# One-cell model of ramped charge to breakdown

**Problem.** A defect-free oxide is modelled as a single cell with one damage variable $D$. The cell is fresh at $D=0$ and breaks down at $D=1$. Current density $J>0$ and injected charge $Q$ are magnitudes per unit area. At constant current, breakdown occurs after the charge $Q_c(J)=AJ^{-m}$, and damage adds linearly:

$$dD=\frac{dQ}{Q_c(J)},\qquad dQ=J\,dt .$$

The current follows the ramp $J(t)=J_0e^{t/\tau}$ and reaches $J_f$ at breakdown.

The cell has $m=0$, so $Q_c=A=Q_0$ at every current. Take an assumed $Q_0=$ 10 C/cm², with $J_0=$ 0.05 A/cm² and $\tau=$ 10 s.

(a) Find the final current, the breakdown time and the ramp charge.
(b) Derive the ramp charge for general $m>-1$ and compare it with (a).
(c) Repeat the calculation for $m=1$ to test the factor found in (b).

## Solution (a): the cell with $m=0$

With $Q_c=Q_0$, the damage is the injected charge divided by a constant:

$$D(t)=\frac{1}{Q_0}\int_0^t J_0e^{t'/\tau}\,dt'=\frac{J_0\tau}{Q_0}\left(e^{t/\tau}-1\right).$$

Setting $D(t_b)=1$ gives

$$t_b=\tau\ln\!\left(1+\frac{Q_0}{J_0\tau}\right),\qquad J_f=J_0e^{t_b/\tau}=J_0+\frac{Q_0}{\tau}.$$

The ramp charge is therefore

$$Q_{\rm ramp}=\int_0^{t_b}J\,dt=\tau(J_f-J_0)=Q_0 .$$

The numbers are $J_f=$ 1.05 A/cm², $t_b=$ 30.4 s and $Q_{\rm ramp}=$ 10 C/cm².

The starting current has not been neglected: it cancels from $Q_{\rm ramp}$. The exponential shape does not matter either, because $D=Q/Q_0$ holds for any $J(t)$.

The breakdown time does depend on the shape. A constant current equal to $J_f$ would deliver the same charge in $Q_0/J_f=$ 9.52 s, which is shorter than $t_b$ because the ramp stays below $J_f$ until breakdown.

## Solution (b): general exponent

On the ramp, $dt=\tau\,dJ/J$. The breakdown condition becomes

$$1=\int_0^{t_b}\frac{J^{1+m}}{A}\,dt=\frac{\tau}{A}\int_{J_0}^{J_f}J^m\,dJ=\frac{\tau J_f^{1+m}}{(1+m)A}\left(1-r^{1+m}\right),\qquad r=\frac{J_0}{J_f}.$$

The charge is $Q_{\rm ramp}=\tau J_f(1-r)$. Dividing it by $Q_c(J_f)=AJ_f^{-m}$ and eliminating $\tau$ gives

$$\frac{Q_{\rm ramp}}{Q_c(J_f)}=(1+m)\,\frac{1-r}{1-r^{1+m}} .$$

A long ramp is one with $t_b\gg\tau$, that is, $J_f\gg J_0$. In this limit $t_b/\tau=\ln(1/r)\to\infty$, so $r\to0$. Since $1+m>0$, the term $r^{1+m}$ also vanishes, and

$$\boxed{Q_{\rm ramp}=(1+m)\,Q_c(J_f)}$$

At $m=0$ the two brackets containing $r$ are equal. The ratio is then 1 for every $r<1$, in agreement with (a). For $m=0$, the long-ramp result thus holds even for a ramp of finite length.

The long-ramp limit $r\to0$ is the step shown in the figure, which plots the full ratio $Q_{\rm ramp}/Q_c(J_f)$ against $r$ for four fixed values of $m$. Towards small $r$ the curves approach $1+m$, most slowly for $m=-1/2$, and towards $r=1$ they all meet at 1. Only the curve for $m=0$ is flat.

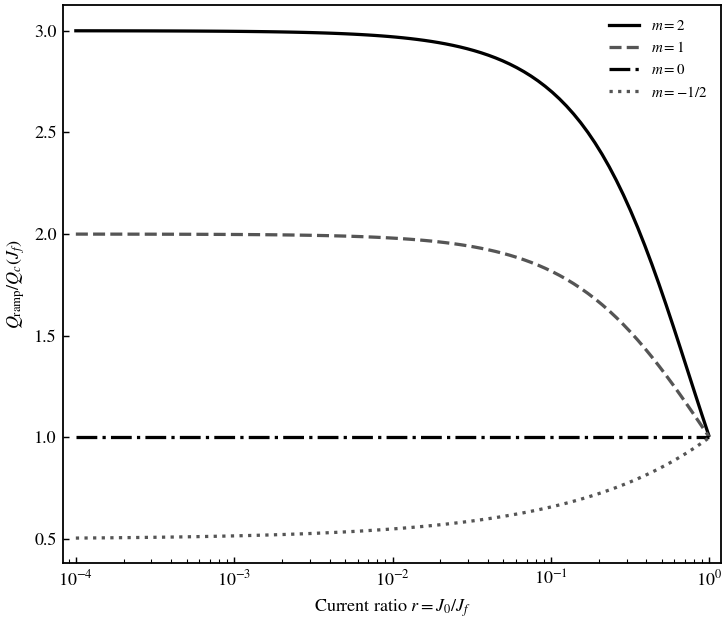

## Solution (c): a test of the factor

The case $m=0$ cannot distinguish $1+m$ from $1-m$, since both equal 1. At $m=1$ they are 2 and 0.

Keep the same cell and ramp, but let $Q_c(J)=Q_0J_{\rm ref}/J$ with an assumed $J_{\rm ref}=$ 1 A/cm². Here $A=Q_0J_{\rm ref}$, and the condition $D=1$ reads

$$\frac{\tau\left(J_f^2-J_0^2\right)}{2Q_0J_{\rm ref}}=1,\qquad J_f=\sqrt{J_0^2+\frac{2Q_0J_{\rm ref}}{\tau}} .$$

Substituting $Q_0J_{\rm ref}=\tau(J_f^2-J_0^2)/2$ into $Q_c(J_f)$ gives

$$\frac{Q_{\rm ramp}}{Q_c(J_f)}=\frac{\tau(J_f-J_0)\,J_f}{Q_0J_{\rm ref}}=\frac{2}{1+r}.$$

| Quantity | $m=0$ | $m=1$ |
|---|---:|---:|
| $J_f$ (A/cm²) | 1.05 | 1.42 |
| $r=J_0/J_f$ | 0.0476 | 0.0353 |
| $Q_{\rm ramp}$ (C/cm²) | 10 | 13.7 |
| $Q_c(J_f)$ (C/cm²) | 10 | 7.07 |
| $Q_{\rm ramp}/Q_c(J_f)$ | 1 | 1.93 |
| Long-ramp value $1+m$ | 1 | 2 |

For $m=1$ the ratio lies below 2 because $r>0$, and it tends to 2 as $r\to0$. This confirms the factor $1+m$ and its sign.

**Answer.** For the cell with $m=0$, $Q_{\rm ramp}=Q_c=Q_0$ at any starting current. For general $m>-1$, the long exponential ramp gives $Q_{\rm ramp}=(1+m)Q_c(J_f)$. Both results rest on linearly additive damage and a fixed breakdown threshold $D=1$.